# Slip-corrected drag: how does the settling speed respond?

**Question.** A sphere of diameter 3 µm settles through nitrogen at 0.5 atm and 300 K in a load lock. It stands for an alumina particle. One condition is changed at a time:

1. the pressure is halved;
2. the pressure is doubled;
3. the diameter is halved;
4. the surface reflects more molecules specularly;
5. the gas is heated at fixed pressure;
6. the gas is heated in a sealed chamber.

Does the settling speed rise or fall, and by how much?

## 1. Premises and conventions

- Radius $a=d/2$, gas viscosity $\mu$, slip length $b$, and $\beta=b/a$.
- Steady, incompressible creeping flow; rigid sphere; walls far away; uniform temperature.
- Frame of the sphere: the gas far away moves with speed $U$ along $z$. $F$ is the force of the gas on the sphere along $z$.
- No gas passes through the surface: $u_r(a)=0$.
- Basset condition, written with the full shear stress:

$$u_\theta(a)=\frac{b}{\mu}\,\tau_{r\theta}(a),\qquad \tau_{r\theta}=\mu\left[r\,\partial_r\!\left(\frac{u_\theta}{r}\right)+\frac1r\,\partial_\theta u_r\right].$$

- The slip correction $C$ is defined by $F=6\pi\mu aU/C$.

## 2. Drag

A solution of the Stokes equations with the required far flow is

$$u_r=U\cos\theta\left(1-\frac{2P}{r}+\frac{2Q}{r^3}\right),\qquad u_\theta=-U\sin\theta\left(1-\frac{P}{r}-\frac{Q}{r^3}\right),$$

$$p-p_\infty=-\frac{2\mu UP\cos\theta}{r^2}.$$

The constants $P$ and $Q$ follow from the surface. Inserting the velocities into the shear stress gives

$$\tau_{r\theta}=-\frac{6\mu UQ\sin\theta}{r^4}.$$

The two surface conditions become

$$1-\frac{2P}{a}+\frac{2Q}{a^3}=0,\qquad 1-\frac{P}{a}-\frac{Q}{a^3}=6\beta\,\frac{Q}{a^3}.$$

The first gives $Q/a^3=P/a-1/2$. Substitution into the second gives

$$\frac{P}{a}=\frac{3(1+2\beta)}{4(1+3\beta)},\qquad \frac{Q}{a^3}=\frac{1}{4(1+3\beta)}.$$

The force is the surface integral of the $z$ component of the traction. With $\tau_{rr}=2\mu\,\partial_r u_r$,

$$F=\int\left[(-p+\tau_{rr})\cos\theta-\tau_{r\theta}\sin\theta\right]dS=8\pi\mu UP.$$

The $Q$ terms cancel, and the constant $p_\infty$ integrates to zero. Therefore

$$F=6\pi\mu aU\,\frac{1+2\beta}{1+3\beta},\qquad C(\beta)=\frac{1+3\beta}{1+2\beta}=1+\beta-2\beta^2+\dots$$

To first order, $C=1+b/a$. Slip lowers the drag at a given speed and raises the speed at a given force.

## 3. Two tools for predicting a response

**Finite change.** Let $\beta$ become $\beta'$. Putting the ratio of the two corrections over a common denominator gives

$$\frac{C(\beta')}{C(\beta)}-1=\frac{\beta'-\beta}{(1+2\beta')(1+3\beta)}.$$

The sign is that of $\beta'-\beta$. The denominator exceeds 1, so the relative change of $C$ is smaller in magnitude than $|\beta'-\beta|$. This bound needs no further calculation.

**Small change.** The logarithmic sensitivity is

$$S(\beta)=\frac{d\ln C}{d\ln\beta}=\frac{\beta}{(1+2\beta)(1+3\beta)}=\frac{1}{5+6\beta+1/\beta}.$$

Since $6\beta+1/\beta\ge2\sqrt6$, with equality at $\beta=1/\sqrt6$, it follows that $S\le5-2\sqrt6$. A one percent change of slip length therefore changes $C$ by at most about 0.10 percent.

## 4. Reference state

**Settling speed.** Weight balances drag; buoyancy is omitted. With particle density $\rho$ and gravitational acceleration $g$,

$$U=\frac{\rho g d^2}{18\mu}\,C(\beta).$$

**Slip length.** Maxwell's slip condition, with a fraction $\sigma$ of the molecules reflected diffusely, supplies

$$b=\frac{2-\sigma}{\sigma}\,\lambda,\qquad \lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}}.$$

Here $p$ is the chamber pressure and $m$ the molecular mass. This $\lambda$ is the mean free path defined by $\mu=\tfrac12\rho_g\bar c\lambda$, with ideal-gas density $\rho_g=pm/(k_BT)$ and mean speed $\bar c=\sqrt{8k_BT/(\pi m)}$.

**Inputs.** The molecular mass is 28 amu and $g$ is 9.81 m/s². The model assumes:

- viscosity 1.8 × 10⁻⁵ Pa s, independent of pressure;
- particle density 4000 kg/m³;
- diffuse fraction $\sigma$ = 0.9.

All numerical results below belong to this model.

| Quantity | Reference value |
|---|---|
| $\lambda$ | 133 nm |
| $b$ | 162 nm |
| $\beta$ | 0.108 |
| $C$ | 1.09 |
| $U$ | 1.19 mm/s |

**Checks on the premises.** The Reynolds number $\rho_gUa/\mu$ is 5.6 × 10⁻⁵. The omitted buoyancy is a fraction 1.4 × 10⁻⁴ of the weight.

## 5. The six changes

### Change 1: pressure from 0.5 to 0.25 atm

**Reasoning.** Weight and viscosity stay fixed. The mean free path varies as $1/p$, so $\beta$ doubles. The drag coefficient falls and the particle settles faster. The increase $\beta'-\beta$ equals the reference $\beta$, so the speed rises by less than 10.8 %.

**Calculation.** With $\beta'=2\beta$,

$$\frac{U'}{U}-1=\frac{\beta}{(1+4\beta)(1+3\beta)}.$$

The rise is 5.70 %.

### Change 2: pressure from 0.5 to 1 atm

**Reasoning.** Now $\beta$ halves. Slip weakens and the particle slows. The drop is less than half the reference $\beta$, or 5.41 %.

**Calculation.** With $\beta'=\beta/2$,

$$\frac{U'}{U}-1=-\frac{\beta/2}{(1+\beta)(1+3\beta)}.$$

The speed falls by 3.69 %.

### Change 3: diameter from 3 to 1.5 µm

**Reasoning.** Two effects oppose each other. Without slip, $U\propto d^2$, so the speed would drop to one quarter. But $b$ is a property of the gas and surface here, so halving $a$ doubles $\beta$. Slip recovers a small part of the loss. The new speed lies between $U/4$ and $(1+\beta)U/4$.

**Calculation.**

$$\frac{U'}{U}=\frac14\left[1+\frac{\beta}{(1+4\beta)(1+3\beta)}\right].$$

The ratio is 0.264, a fall of 73.6 %. The square bracket is the factor found in change 1: at fixed $T$, $\mu$ and $\sigma$, the correction depends on pressure and diameter through the product $pd$.

### Change 4: diffuse fraction from 0.9 to an assumed 0.8

**Reasoning.** Specular reflection preserves tangential momentum. More of it means weaker tangential coupling, a longer slip length and faster settling. The mean free path does not change. The factor $(2-\sigma)/\sigma$ rises from 1.22 to 1.50, which raises $\beta$ by 0.0246. The speed therefore rises by less than 2.46 %.

**Calculation.** The finite-change formula gives a rise of 1.47 %.

The settling speed $U$ is plotted against chamber pressure for diffuse fractions $\sigma$ = 0.9 and 0.8, with the diameter fixed at 3 µm and the temperature at 300 K. Both curves fall towards the no-slip value as the pressure rises. The more specular surface gives the faster settling throughout, and its lead widens towards low pressure.

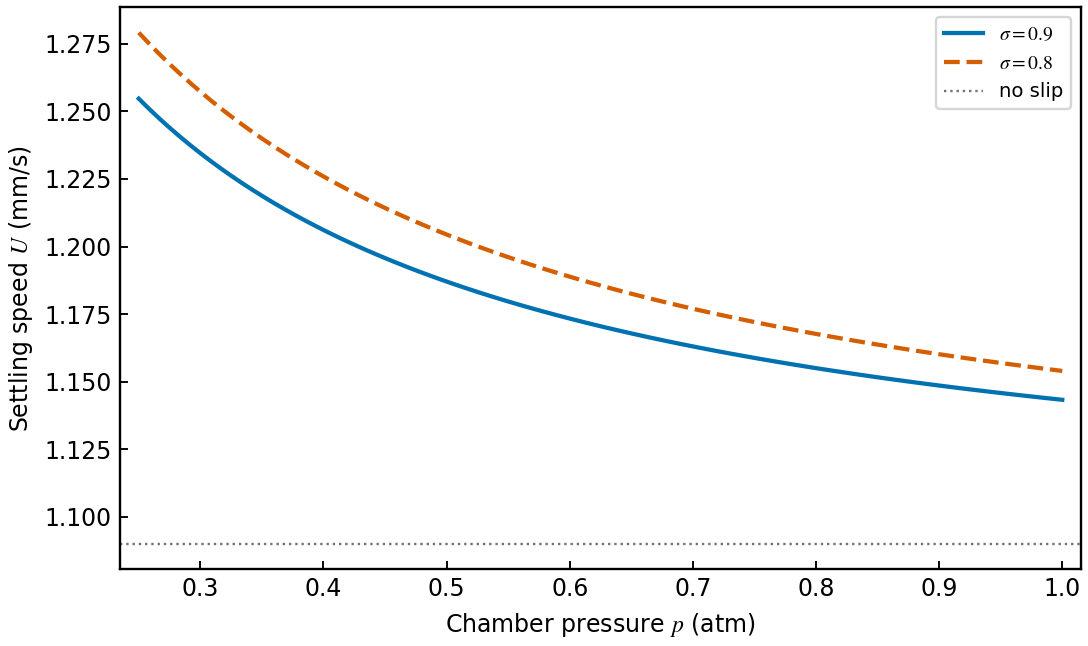

### Change 5: gas from 300 to 360 K at fixed pressure

**Reasoning.** Assume $\mu\propto T^n$ with $n$ = 0.7. Then $b\propto\mu\sqrt T/p\propto T^{n+1/2}$. Greater viscosity slows the particle; greater slip speeds it up. The contest is settled by

$$\frac{d\ln U}{d\ln T}=-n+\left(n+\tfrac12\right)S.$$

The positive term is at most $(n+\tfrac12)(5-2\sqrt6)$, which is 0.121. This is below $n$, so viscosity wins at every $\beta$ in the model. Viscosity alone would lower the speed by 12.0 %; slip makes the actual drop smaller.

**Calculation.** With $t=T'/T$ and $\beta'=\beta t^{\,n+1/2}$,

$$\frac{U'}{U}=t^{-n}\left[1+\frac{\beta'-\beta}{(1+2\beta')(1+3\beta)}\right].$$

The speed falls by 10.6 %.

### Change 6: the same heating in a sealed chamber

**Reasoning.** At fixed volume and amount of gas, $p\propto T$. The slip length now varies as $T^{n-1/2}$ instead of $T^{n+1/2}$. Viscosity rises exactly as in change 5, but slip offers less compensation. The speed must fall further than at fixed pressure, yet by less than the viscosity-only value, because $n>1/2$.

**Calculation.** The formula of change 5 applies with $\beta'=\beta t^{\,n-1/2}$. The fall is 11.8 %.

## 6. Comparison

| Change | New $\beta$ | New speed, mm/s | Relative change, % |
|---|---:|---:|---:|
| 1. Half pressure | 0.217 | 1.25 | 5.70 |
| 2. Double pressure | 0.0541 | 1.14 | −3.69 |
| 3. Half diameter | 0.217 | 0.314 | −73.6 |
| 4. More specular surface | 0.133 | 1.20 | 1.47 |
| 5. Heating, fixed pressure | 0.135 | 1.06 | −10.6 |
| 6. Heating, sealed chamber | 0.112 | 1.05 | −11.8 |

- Pressure and surface reflection act through $C$ alone. Their effects are bounded by the change of $\beta$.
- Diameter also changes the weight and the Stokes drag. These outweigh the gain from slip.
- Temperature also changes viscosity. This outweighs the gain from slip.

## 7. Range of the prediction

The slip description presumes $\lambda/a$ small. Its largest value among the six cases is 0.177, reached in changes 1 and 3. Adding a term of relative order $(\lambda/a)^2$ to the slip condition would alter $C$ at order $\beta^2$. The calculated percentages therefore belong to the Basset condition as stated, while the first-order response is $C-1=b/a$.

The formula has the limit $C\to3/2$ as $\beta\to\infty$, corresponding to a surface without tangential stress and $F=4\pi\mu aU$. This limit must not be read as the result of pumping the load lock to ever lower pressure: at fixed $\sigma$, letting $\beta$ grow through $1/p$ also makes $\lambda/a$ grow without bound, which violates the premise of small $\lambda/a$.